Dear colleague,

You count photoelectrons from a spinning wafer with your detector at the magic angle, and then you change one condition of the measurement. Does the signal rise or fall, and by how much? I derive the rotation average from the addition theorem for the Wigner $d$ matrices and answer this question for six changes, each first by reasoning and then by calculation.

## The addition theorem

I measure angular momentum in units of $\hbar$, take Condon–Shortley phases and active rotations, and write

$$D^j_{m'm}(\alpha,\beta,\gamma)=\langle jm'|e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}|jm\rangle=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma}.$$

Angles in formulas are in radians. A rotation by $b_1$ about $y$, followed by $\varphi$ about $z$ and by $b_2$ about $y$, is again a rotation, with Euler angles $\alpha,\beta,\gamma$. Inserting the states $|jk\rangle$ between the factors gives the addition theorem,

$$\sum_{k=-j}^{j}d^j_{m'k}(b_2)\,e^{-ik\varphi}\,d^j_{km}(b_1)=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma}.\tag{1}$$

The matrices $D^j$ represent SU(2), so the angles found for $j=1/2$ serve for every $j$. With rows and columns ordered $+1/2,-1/2$,

$$d^{1/2}(b)=\begin{pmatrix}\cos(b/2)&-\sin(b/2)\\ \sin(b/2)&\cos(b/2)\end{pmatrix},$$

and the first column of (1) reads

$$e^{-i(\alpha+\gamma)/2}\cos\frac\beta2=\cos\frac{b_1+b_2}{2}\cos\frac\varphi2-i\cos\frac{b_1-b_2}{2}\sin\frac\varphi2,$$

$$e^{i(\alpha-\gamma)/2}\sin\frac\beta2=\sin\frac{b_1+b_2}{2}\cos\frac\varphi2+i\sin\frac{b_1-b_2}{2}\sin\frac\varphi2.$$

With $0\le\beta\le\pi$, these equations fix the right side of (1), including its sign for half-integer $j$. Subtracting the squared modulus of the second from that of the first gives

$$\cos\beta=\cos b_1\cos b_2-\sin b_1\sin b_2\cos\varphi.\tag{2}$$

For integer $j=l$ and $m'=m=0$, the angles $\alpha$ and $\gamma$ drop out, and $d^l_{00}(\beta)$ is the Legendre polynomial $P_l(\cos\beta)$. The left side of (1) is a Fourier series in $\varphi$ with harmonics $|k|\le l$. A uniform average over a full turn, written with a bar, keeps the term $k=0$:

$$\overline{P_l(\cos\beta)}=P_l(\cos b_1)\,P_l(\cos b_2).\tag{3}$$

The average of rank $l$ therefore vanishes when either angle is a zero of $P_l(\cos\theta)$. For $P_2(x)=(3x^2-1)/2$ the zero between $0$ and $\pi/2$ is the magic angle, $\cos^2\theta_m=1/3$, or $\theta_m$ = 54.74°. For $P_4(x)=(35x^4-30x^2+3)/8$ the zeros in that interval obey

$$\cos^2\theta_\pm=\frac{15\pm2\sqrt{30}}{35},$$

so that $\theta_+$ = 30.56° and $\theta_-$ = 70.12°. At the magic angle,

$$\frac{d}{d\theta}P_2(\cos\theta)\Big|_{\theta_m}=-\sqrt2,\qquad P_4(\cos\theta_m)=-\frac7{18}.\tag{4}$$

## The model wafer

I assume a model wafer whose emitters add in intensity. Each holds one electron in an orbital $\psi=f(r)\,Y_{L0}$, quantised along an axis $\mathbf n$ that is fixed in the wafer and tilted by $b_1$ from its normal. The wafer spins about this normal, the $z$ axis. Your detector accepts a single wave vector $\mathbf q$ at the angle $b_2$ from $z$:

$$\mathbf n=(\sin b_1\cos\varphi,\ \sin b_1\sin\varphi,\ \cos b_1),\qquad \hat{\mathbf q}=(-\sin b_2,\ 0,\ \cos b_2).$$

The angle between $\mathbf n$ and $\hat{\mathbf q}$ is then the $\beta$ of (2), and at $\varphi=0$ the orbital leans away from the detector.

The light is linearly polarised along a unit vector $\mathbf e$, fixed in the laboratory at the angle $\chi$ from $\hat{\mathbf q}$. I use the dipole approximation and a plane wave as final state, with no scattering, refraction or attenuation. The same number of emitters is lit and seen at every setting. All the signals below belong to this model.

The plane wave is a momentum eigenstate, so the amplitude $\langle\mathbf q|\mathbf e\cdot\mathbf p|\psi\rangle$ is proportional to $\mathbf e\cdot\mathbf q$ times the Fourier transform of $\psi$. By the expansion of a plane wave in spherical harmonics, that transform is $P_L(\cos\beta)$ times a radial factor, which I take to be nonzero. I divide the count rate by that of the same orbitals randomly oriented and averaged over detection directions, and obtain the signal

$$S=3\cos^2\chi\;(2L+1)\,P_L(\cos\beta)^2.\tag{5}$$

When $S=1$, the count rate measures the number of emitters with no correction for orientation. Now expand $(2L+1)P_L^2=\sum_l a_lP_l$. An s orbital has $a_0=1$ as its single term, while p and d orbitals give

$$3P_1^2=1+2P_2,\qquad 5P_2^2=1+\tfrac{10}{7}P_2+\tfrac{18}{7}P_4.$$

The angle $\chi$ stays constant as the wafer turns, so (3) applies term by term:

$$\bar S=3\cos^2\chi\,\sum_l a_l\,P_l(\cos b_1)\,P_l(\cos b_2).\tag{6}$$

Your reference setting is a p orbital with an assumed tilt $b_1$ of 20°, a uniformly spinning wafer, and $b_2=\chi=\theta_m$. Equation (6) gives $\bar S=1$ there, whatever the tilt. I write $\Delta=\bar S-1$ for the departure from this value and keep $\chi=\theta_m$ unless I say otherwise.

## 1. You move the detector away from the normal

Increase $b_2$ by $\delta$ = 2°, turning the polarisation along with the detector.

**Reasoning.** A p orbital emits most strongly along its axis. If that axis is near the normal, the detector moves away from the lobe and the signal falls. If it is near the surface plane, the signal rises. The two factors in (3) place the change of sign at $b_1=\theta_m$. By (4), the first-order response is

$$\Delta\simeq-2\sqrt2\,P_2(\cos b_1)\,\delta,$$

which predicts a loss of 8.1% for the reference tilt.

**Calculation.** Equation (6) gives

$$\Delta=2P_2(\cos b_1)\,P_2\big(\cos(\theta_m+\delta)\big),$$

a loss of 8.0%. For a second assumed tilt of 80°, the same move brings a gain of 4.4%. For $b_1=\theta_m$ the averaged signal is independent of $b_2$.

## 2. You stop the rotation

Hold the wafer at $\varphi=0$ or at $\varphi=\pi$, or average these two readings.

**Reasoning.** The two positions have $\beta=\theta_m+b_1$ and $\beta=\theta_m-b_1$, so the first loses signal and the second gains. At $\theta_m$ the function $3\cos^2\beta$ has slope $-2\sqrt2$ and second derivative $2$. The first-order changes are therefore $\mp2\sqrt2\,b_1$, of magnitude 99%. They cancel in the mean, where the curvature leaves a surplus of $b_1^2$ to lowest order, or 12.2%.

**Calculation.** Inserting (2) into (5) with $b_2=\theta_m$ gives

$$S(\varphi)=1-\sqrt2\,\sin2b_1\cos\varphi+\sin^2b_1\cos2\varphi.$$

The signal is 0.208 at $\varphi=0$ and 2.026 at $\varphi=\pi$. Their mean exceeds 1 by $\sin^2b_1$, or 11.7%.

You can recover the full average with a finite number of positions. The mean of $e^{-ik\varphi}$ over $N$ equally spaced azimuths vanishes unless $N$ divides $k$. Since (1) limits the harmonics to $|k|\le l\le2L$, any $N\ge2L+1$ reproduces (6), from any starting azimuth. Three positions suffice for a p orbital and five for a d orbital.

## 3. You detect an s shell and turn the polarisation

Take a spherical orbital, such as a model 3s shell of a sodium atom on the wafer, and increase $\chi$ by the same $\delta$.

**Reasoning.** A spherical orbital has no axis for the wafer to carry around, so neither the rotation nor $b_2$ affects the signal. The remaining anisotropy is tied to the light, and the magic angle that matters is the one between detector and polarisation. Increasing $\chi$ lowers the signal, without the reducing factor $P_2(\cos b_1)$ of the first change. The first-order loss is $2\sqrt2\,\delta$, or 9.9%.

**Calculation.** For $L=0$, equation (5) becomes $S=1+2P_2(\cos\chi)$. The change of shell alone leaves $S=1$, and turning the polarisation then gives

$$\Delta=2P_2\big(\cos(\theta_m+\delta)\big),$$

a loss of 9.7%. The factor $3\cos^2\chi$ stands outside the sum in (6), so this fractional loss is the same for every $L$, and spinning the wafer does not reduce it.

## 4. You detect a d orbital

Return to the reference setting and replace $L=1$ by $L=2$.

**Reasoning.** The pattern $5P_2(\cos\beta)^2$ has a nodal cone at $\beta=\theta_m$. At zero tilt your detector lies on this cone and receives nothing, so a small tilt should leave a deficit. To first order $\beta-\theta_m\simeq b_1\cos\varphi$, and (4) gives $S\simeq10\,b_1^2\cos^2\varphi$. The average is $5b_1^2$, an estimated signal of 0.61.

**Calculation.** The magic angle removes rank two from (6) and leaves rank four. Its coefficient is $\tfrac{18}{7}\times(-\tfrac7{18})=-1$, so

$$\bar S=1-P_4(\cos b_1).\tag{7}$$

The signal is 0.525, a loss of 47.5%. For tilts up to $\pi/2$, equation (7) gives a deficit below $\theta_+$ and above $\theta_-$, and a surplus between them. The largest surplus is $3/7$, reached at the minimum of $P_4$, where $\cos^2b_1=3/7$ and the tilt is 49.1°.

## 5. You move the detector to a zero of rank four

Keep the d orbital and set $b_2=\theta_+$ or $b_2=\theta_-$.

**Reasoning.** Rank four now drops out, but rank two returns. The reference tilt has $P_2(\cos b_1)>0$, so $\Delta$ takes the sign of $P_2(\cos b_2)$. You should find a surplus at $\theta_+$, which is smaller than $\theta_m$, and a deficit at $\theta_-$, which is larger. Because $-1/2\le P_2\le1$, the surplus is at most $10/7$ and the deficit at most $5/7$.

**Calculation.** At the two zeros $P_2(\cos\theta_\pm)=(5\pm3\sqrt{30})/35$, and therefore

$$\bar S_\pm=1+\frac{10}{7}\,\frac{5\pm3\sqrt{30}}{35}\,P_2(\cos b_1).$$

The signal is 1.721 at $\theta_+$ and 0.615 at $\theta_-$. Since $P_2$ and $P_4$ have no common zero, no single detector angle makes the d signal independent of the tilt. Two angles do, with the weights

$$w_\pm=\frac12\mp\frac{\sqrt{30}}{36},$$

which are 0.3479 and 0.6521. They add to 1 and satisfy $w_+P_2(\cos\theta_+)+w_-P_2(\cos\theta_-)=0$. Hence $w_+\bar S_++w_-\bar S_-=1$ for every $b_1$.

Weighting the two readings removes the tilt dependence that each detector angle leaves, as you can see in the plot of the averaged d signal against $b_1$ at $\chi=\theta_m$. The curves for $b_2=\theta_+$ and $b_2=\theta_-$ depart from 1 in opposite directions and cross it together at a tilt of 54.74°, while their weighted sum stays flat. With the detector at the magic angle, the signal instead follows (7), starting from zero and passing through 1 at $b_1=\theta_+$ and $b_1=\theta_-$.

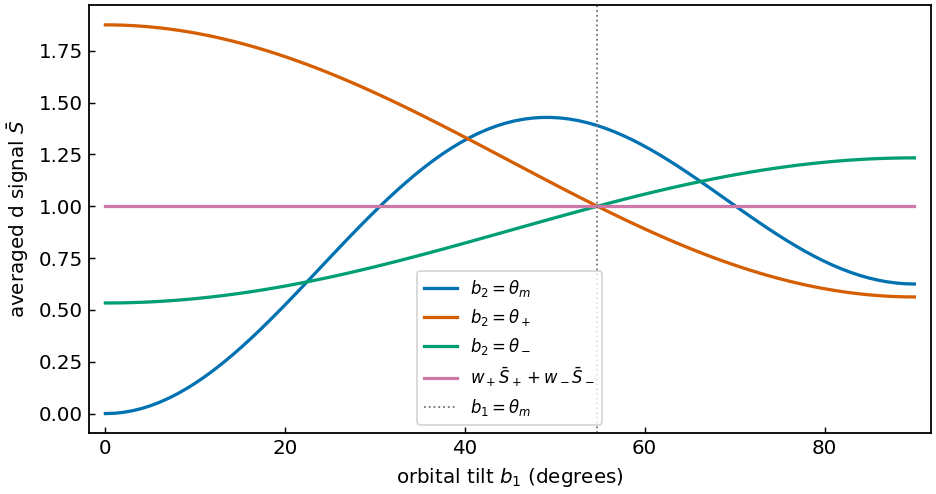

## 6. You mount the wafer at a slant

Keep the d orbital, return the detector to $\theta_m$ from the spin axis, and incline the wafer normal to that axis by $b_0$ = 15°. I assume here that the orbital axes are spread uniformly in azimuth about the normal, each still at $b_1$ from it. At $b_0=0$ this spread leaves (7) unchanged.

**Reasoning.** There are now two averages, one about the normal and one about the spin axis. The added average multiplies rank four by $P_4(\cos b_0)\simeq1-5b_0^2$. The deficit of the fourth change should shrink, to lowest order by 34% of itself, and the signal should rise.

**Calculation.** Let $\beta'$ be the angle between the normal and the detector. By (3), the average about the normal turns $P_l(\cos\beta)$ into $P_l(\cos b_1)P_l(\cos\beta')$. A second use of (3) turns $P_l(\cos\beta')$ into $P_l(\cos b_0)P_l(\cos b_2)$. With $b_2=\theta_m$,

$$\bar S=1-P_4(\cos b_1)\,P_4(\cos b_0).$$

The signal rises from 0.525 to 0.675, so the deficit shrinks by 31.5% of itself.

The deficit disappears at $b_0=\theta_+$ or $b_0=\theta_-$. During a turn, $\beta'$ reaches $b_0+\theta_m$. For $\theta_-$ this is 124.9°, which puts the detector behind the wafer for part of the turn. For $\theta_+$ it is 85.3°, and the detector stays in front. With the wafer inclined by 30.56° and the detector at 54.74° from both the spin axis and the polarisation, ranks two and four vanish together, and the model gives you $\bar S=1$ for s, p and d orbitals of any tilt.